\section{The quantity and its estimator}

A transistor has a polycrystalline TiN gate whose grains form a random pattern. Grains of different work function shift the local potential under the gate, and so each pattern has its own threshold voltage. The task is to find the mean threshold over all patterns from a limited number of full device simulations.

Let $V$ be the simulated threshold of one random gate minus the threshold of a fixed reference gate with a uniform work function. The mean threshold is the reference threshold plus
\begin{equation}
\theta = E[V].
\end{equation}
For the same grain pattern, let $Y$ be the linear estimate of the shift, obtained from the impedance field of the reference device. Its mean $\mu=E[Y]$ is known without sampling, as the next section shows.

Draw $n$ independent gates from the same distribution. Gate $j$ gives the pair $(V_j,Y_j)$. With sample means $\bar V$ and $\bar Y$, direct sampling uses $\bar V$ as its estimate of $\theta$. The control-variate estimator is
\begin{equation}
\hat\theta_b=\bar V-b\,(\bar Y-\mu),
\label{eq:est}
\end{equation}
where the number $b$ is fixed before the runs. Since $E[\bar Y]=\mu$, the mean of $\hat\theta_b$ is $\theta$ for every $b$. The choice of $b$ therefore changes the variance and leaves the mean alone.

Write $\sigma_V^2$ and $\sigma_Y^2$ for the variances of $V$ and $Y$, both finite and positive, $C=\mathrm{Cov}(V,Y)$ for their covariance, and $\rho=C/(\sigma_V\sigma_Y)$ for their correlation. The result to be derived is
\begin{equation}
b^*=\frac{C}{\sigma_Y^2},\qquad
\mathrm{Var}(\hat\theta_{b^*})=(1-\rho^2)\,\frac{\sigma_V^2}{n}.
\label{eq:result}
\end{equation}
The second factor on the right, $\sigma_V^2/n$, is the variance of direct sampling. The control variate multiplies it by $1-\rho^2$.

\section{Why the mean of the linear shift is known}

Divide the gate into patches $i$. Let $\delta_i$ be the work-function deviation of patch $i$ from the reference, divided by the elementary charge, so that $\delta_i$ is a voltage. The drain current $I$ depends on the gate voltage $V_G$ and on all $\delta_i$. Threshold is defined as the gate voltage at which $I$ reaches a fixed value. To first order, staying at that current requires
\begin{equation}
\frac{\partial I}{\partial V_G}\,dV_G+\sum_i\frac{\partial I}{\partial\delta_i}\,d\delta_i=0 .
\end{equation}
With the derivatives taken at the reference threshold, the linear shift is
\begin{equation}
Y=\sum_i G_i\,\delta_i,\qquad
G_i=-\frac{\partial I/\partial\delta_i}{\partial I/\partial V_G}.
\label{eq:G}
\end{equation}
The coefficients $G_i$ are the impedance field expressed as a threshold response. They belong to the reference device and are the same for every random gate. Hence
\begin{equation}
\mu=\sum_i G_i\,E[\delta_i].
\label{eq:mu}
\end{equation}
This step uses the linearity of the mean, which holds whether or not the patches are correlated. The mean work function of each patch is enough to give $\mu$.

\section{First derivation: completing the square}

Assign to each gate the corrected shift
\begin{equation}
Z_j=V_j-b\,(Y_j-\mu).
\end{equation}
The estimator (\ref{eq:est}) is the sample mean of the $Z_j$. Different gates are independent, so the variances of the $Z_j$ add, and
\begin{equation}
\mathrm{Var}(\hat\theta_b)=\frac{1}{n^2}\sum_{j=1}^{n}\mathrm{Var}(Z_j)=\frac{\mathrm{Var}(Z)}{n}.
\end{equation}
The constant $b\mu$ does not affect the variance of $Z$. Expanding the square of $(V-\theta)-b(Y-\mu)$ and taking the mean gives
\begin{equation}
\mathrm{Var}(Z)=\sigma_V^2-2bC+b^2\sigma_Y^2 .
\label{eq:quad}
\end{equation}
Add and subtract $C^2/\sigma_Y^2$ to collect the terms that contain $b$:
\begin{equation}
\mathrm{Var}(Z)=\sigma_V^2-\frac{C^2}{\sigma_Y^2}
+\sigma_Y^2\left(b-\frac{C}{\sigma_Y^2}\right)^2 .
\label{eq:square}
\end{equation}
The last term is never negative and vanishes at the single value $b=C/\sigma_Y^2=b^*$. This is the global minimum. Since $C^2=\rho^2\sigma_V^2\sigma_Y^2$, the remaining terms are $\sigma_V^2(1-\rho^2)$. Division by $n$ gives (\ref{eq:result}).

Equation (\ref{eq:quad}) also shows which coefficients help. The change relative to direct sampling is
\begin{equation}
\mathrm{Var}(Z)-\sigma_V^2=\sigma_Y^2\,b\,(b-2b^*).
\label{eq:range}
\end{equation}
For $b^*>0$ it is negative when $0<b<2b^*$. A coefficient above $2b^*$ makes the estimator worse than direct sampling, even if $V$ and $Y$ are strongly correlated.

\section{Second derivation: a lower bound that is attained}

This route starts from a wider family of estimators and asks how small the variance of any member can be. Consider
\begin{equation}
T=w_1\bar V+w_2\bar Y+d,
\end{equation}
with fixed numbers $w_1$, $w_2$ and $d$ that do not depend on the unknown $\theta$. Require $E[T]=\theta$ whatever the value of $\theta$:
\begin{equation}
w_1\theta+w_2\mu+d=\theta\quad\text{for all }\theta .
\end{equation}
Comparing the coefficients of $\theta$ gives $w_1=1$, and the remainder gives $d=-w_2\mu$.

The two sample means have a joint covariance matrix. Pairs from different gates are independent, so cross terms between different gates vanish, and
\begin{equation}
S=\frac1n\begin{pmatrix}\sigma_V^2&C\\ C&\sigma_Y^2\end{pmatrix},
\qquad \mathrm{Var}(T)=w^{T}Sw,\quad w=\begin{pmatrix}w_1\\w_2\end{pmatrix}.
\end{equation}
Assume $|\rho|<1$. Then $\det S=\sigma_V^2\sigma_Y^2(1-\rho^2)/n^2$ is positive, as are the diagonal elements, and $S$ is positive definite. It has an invertible symmetric square root $S^{1/2}$.

Let $e=(1,0)^{T}$. The condition $w_1=1$ reads $w^{T}e=1$. Insert $S^{1/2}S^{-1/2}$ between $w^{T}$ and $e$ and apply the Cauchy--Schwarz inequality to the vectors $S^{1/2}w$ and $S^{-1/2}e$:
\begin{equation}
1=(w^{T}e)^2\le (w^{T}Sw)\,(e^{T}S^{-1}e).
\end{equation}
Every member of the family therefore obeys
\begin{equation}
\mathrm{Var}(T)\ge\frac{1}{(S^{-1})_{11}} .
\label{eq:bound}
\end{equation}
The first column of the inverse matrix is
\begin{equation}
S^{-1}e=\frac{n}{\sigma_V^2\sigma_Y^2-C^2}
\begin{pmatrix}\sigma_Y^2\\-C\end{pmatrix}.
\label{eq:col}
\end{equation}
Its upper element is $n/[\sigma_V^2(1-\rho^2)]$, so the bound (\ref{eq:bound}) equals $(1-\rho^2)\sigma_V^2/n$.

Equality in the Cauchy--Schwarz inequality requires the two vectors to be parallel, which means $w=\lambda S^{-1}e$ for some number $\lambda$. The condition $w_1=1$ fixes $\lambda$, and (\ref{eq:col}) gives
\begin{equation}
w_2=-\frac{C}{\sigma_Y^2},\qquad d=\frac{C}{\sigma_Y^2}\,\mu .
\end{equation}
Thus $T=\bar V-(C/\sigma_Y^2)(\bar Y-\mu)$, which is (\ref{eq:est}) with $b=b^*$. The bound is attained, and (\ref{eq:result}) follows again.

\section{What each route assumes}

Both routes assume the following.
\begin{itemize}
\item The pairs $(V_j,Y_j)$ are independent between gates and identically distributed. Within a pair, $V_j$ and $Y_j$ belong to the same grain pattern.
\item The variances are finite and positive.
\item The mean $\mu$ is known, and the coefficients are fixed before the runs.
\end{itemize}
Neither route assumes a Gaussian distribution, independent grains, or a full shift that is linear in the $\delta_i$. The linearity of $Y$ enters through (\ref{eq:mu}), where it supplies $\mu$.

The first route takes the form (\ref{eq:est}) as given and minimises over $b$. It admits $|\rho|=1$, for which the minimum variance is zero.

The second route needs $|\rho|<1$, because it inverts $S$. In return it assumes less about the form of the estimator: it proves that no combination of $\bar V$, $\bar Y$ and a constant, with fixed coefficients and mean $\theta$ for every $\theta$, has a smaller variance.

\section{A worked model of a granular gate}

The following n-channel transistor is a model, and its results are the model's. Its channel consists of 20 parallel strips of equal width (an assumed number $N$), with no current between strips. One grain covers each strip from source to drain. Each grain independently has the lower of two work functions with assumed probability $p=$ 0.4. The lower work function reduces the threshold of its strip by an assumed $\Delta=$ 0.2 V. The reference gate has the higher work function everywhere.

The current of each strip is taken as exponential in gate voltage, with slope voltage $u=mk_BT/q$, where $q$ is the elementary charge. At 300 K and an assumed slope factor $m=$ 1.2, $u$ is 31.0 mV. The full shift $V$ restores the total current to its reference value:
\begin{equation}
\frac1N\sum_{i=1}^{N}\exp\!\left(\frac{V-\delta_i}{u}\right)=1 .
\end{equation}
If $K$ grains have the lower work function, then $\delta_i=-\Delta$ for $K$ strips and zero for the others. Solving for $V$ gives
\begin{equation}
V=-u\ln\!\left[1+\frac KN\left(e^{\Delta/u}-1\right)\right].
\label{eq:V}
\end{equation}
At the reference, $\partial I/\partial\delta_i=-I/(Nu)$ and $\partial I/\partial V_G=I/u$. Equation (\ref{eq:G}) then gives $G_i=1/N$, and
\begin{equation}
Y=-\Delta\,\frac KN,\qquad \mu=-p\Delta,\qquad
\sigma_Y^2=\frac{\Delta^2p(1-p)}{N}.
\end{equation}
The number $K$ is binomial, so $\theta$, $\sigma_V^2$ and $C$ are finite sums over $K=0,\dots,N$ with weights
\begin{equation}
P_K=\binom NK p^K(1-p)^{N-K}.
\end{equation}

These sums give $\theta=$ −170 mV, whereas the linear mean $\mu$ is −80 mV. The correlation is $\rho=$ 0.9706 and the best coefficient is $b^*=$ 0.416. The variance factor $1-\rho^2$ is 0.0580. The table compares three coefficients. Its last column is the smallest number of runs that brings the standard error down to 0.2 mV or below.

\begin{center}
\begin{tabular}{lcc}
Coefficient & Standard deviation of $Z$ (mV) & Runs\\ \hline
$b=0$ (direct) & 9.39 & 2204\\
$b=1$ & 13.0 & 4222\\
$b=b^*$ & 2.26 & 128
\end{tabular}
\end{center}

Subtracting the full linear fluctuation, $b=1$, needs more runs than direct sampling. The reason is (\ref{eq:range}): here $b^*$ is below one half, and so $b=1$ lies above $2b^*$. The slope of (\ref{eq:V}) explains the small coefficient. Relative to the slope of $Y$, it is
\begin{equation}
\frac{dV/dK}{dY/dK}=\frac{u}{\Delta}\,
\frac{e^{\Delta/u}-1}{1+(K/N)(e^{\Delta/u}-1)} .
\end{equation}
At $K/N=p$ this ratio is 0.386. Once a fraction $p$ of the strips already lies under low-work-function grains, one more such grain moves the full threshold by less than the linear shift predicts.

How far may the coefficient stray from $b^*$ before the control variate stops helping? The plot shows the standard deviation of $Z$ against $b$ for the model gate, with $N=$ 20, $p=$ 0.4, $\Delta=$ 0.2 V, $m=$ 1.2 and a temperature of 300 K held fixed. The curve falls to its minimum at $b^*$, returns to the level of direct sampling at $2b^*=$ 0.832, and lies above that level for larger coefficients, including $b=1$.

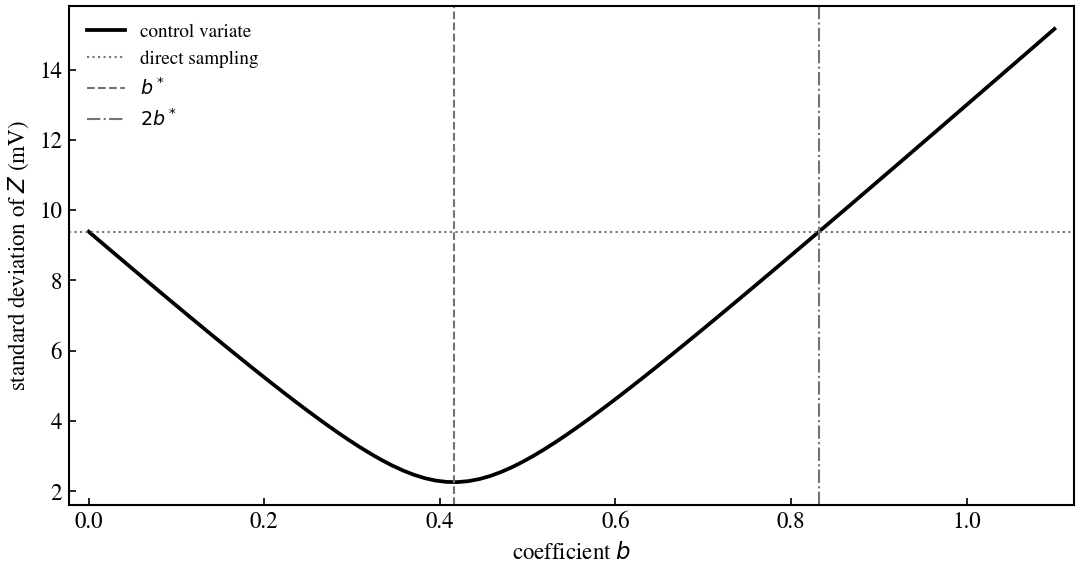

\section{Errors in the inputs}

\textbf{Error in the coefficient.} Suppose that a separate set of pilot runs supplies an estimate $\hat b$, independent of the $n$ production runs. For given $\hat b$ the estimator still has mean $\theta$. By (\ref{eq:square}) and the law of total variance, its variance is
\begin{equation}
\mathrm{Var}(\hat\theta_{\hat b})=\frac1n\left\{\sigma_V^2(1-\rho^2)+\sigma_Y^2\,E\!\left[(\hat b-b^*)^2\right]\right\}.
\end{equation}
For a fixed relative error $\varepsilon=(b-b^*)/b^*$, the variance exceeds its minimum by the fraction
\begin{equation}
\frac{\sigma_Y^2(b-b^*)^2}{\sigma_V^2(1-\rho^2)}=\frac{\varepsilon^2\rho^2}{1-\rho^2}.
\end{equation}
In the model, $\varepsilon=$ 0.1 gives a fraction of 0.162.

If $\hat b$ comes from the production runs themselves, it can be correlated with $\bar Y$. The mean of the estimator is then
\begin{equation}
E[\hat\theta_{\hat b}]=\theta-\mathrm{Cov}(\hat b,\bar Y),
\end{equation}
so a bias appears unless this covariance vanishes. Separate pilot runs remove it.

\textbf{Error in the known mean.} If a wrong value $\mu'$ replaces $\mu$ in (\ref{eq:est}), the estimator acquires the bias $b(\mu'-\mu)$, which does not depend on $n$. In the model, setting $\mu'=0$ confuses the reference gate with the average gate. At $b=b^*$ the bias is then 33.3 mV.

\textbf{Error in the impedance field.} If the computed $G_i$ are inaccurate but fixed, and the same $G_i$ enter both $Y$ and $\mu$, the relation $E[\bar Y]=\mu$ still holds. The error can change $\rho$ and $b^*$ but causes no bias.

\textbf{Error in the full simulation.} If the mesh adds an error $\eta$ to the true shift, then $\theta$ contains $E[\eta]$. The control variate leaves this contribution unchanged, because $E[\hat\theta_b]=E[V]$.

\section{Two exercises}

\textbf{1. A sign error.} A script adds the correction instead of subtracting it, with the magnitude $b^*$. Find the variance.

\textit{Solution.} The script uses $b=-b^*$. The last term of (\ref{eq:square}) is $4\sigma_Y^2b^{*2}=4\rho^2\sigma_V^2$, so
\begin{equation}
\mathrm{Var}(Z)=\sigma_V^2(1+3\rho^2).
\end{equation}
In the model this is 3.83 times the direct variance.

\textbf{2. Equal computing budget.} A full simulation costs one unit, the impedance field costs $a$ units once, and each evaluation of $Y$ costs $c$ units. The budget is $B>a$ units, and $b^*$ is given. Find the variance ratio, treating run numbers as continuous.

\textit{Solution.} Direct sampling affords $B$ runs, and the control variate affords $(B-a)/(1+c)$. The ratio of the variances is
\begin{equation}
\frac{\mathrm{Var}(\hat\theta_{b^*})}{\mathrm{Var}(\bar V)}=(1-\rho^2)\,\frac{(1+c)\,B}{B-a}.
\end{equation}
With $B=$ 500, $a=$ 2 and $c=$ 0.01, the model gives 0.0588. The control variate pays when this ratio is below one.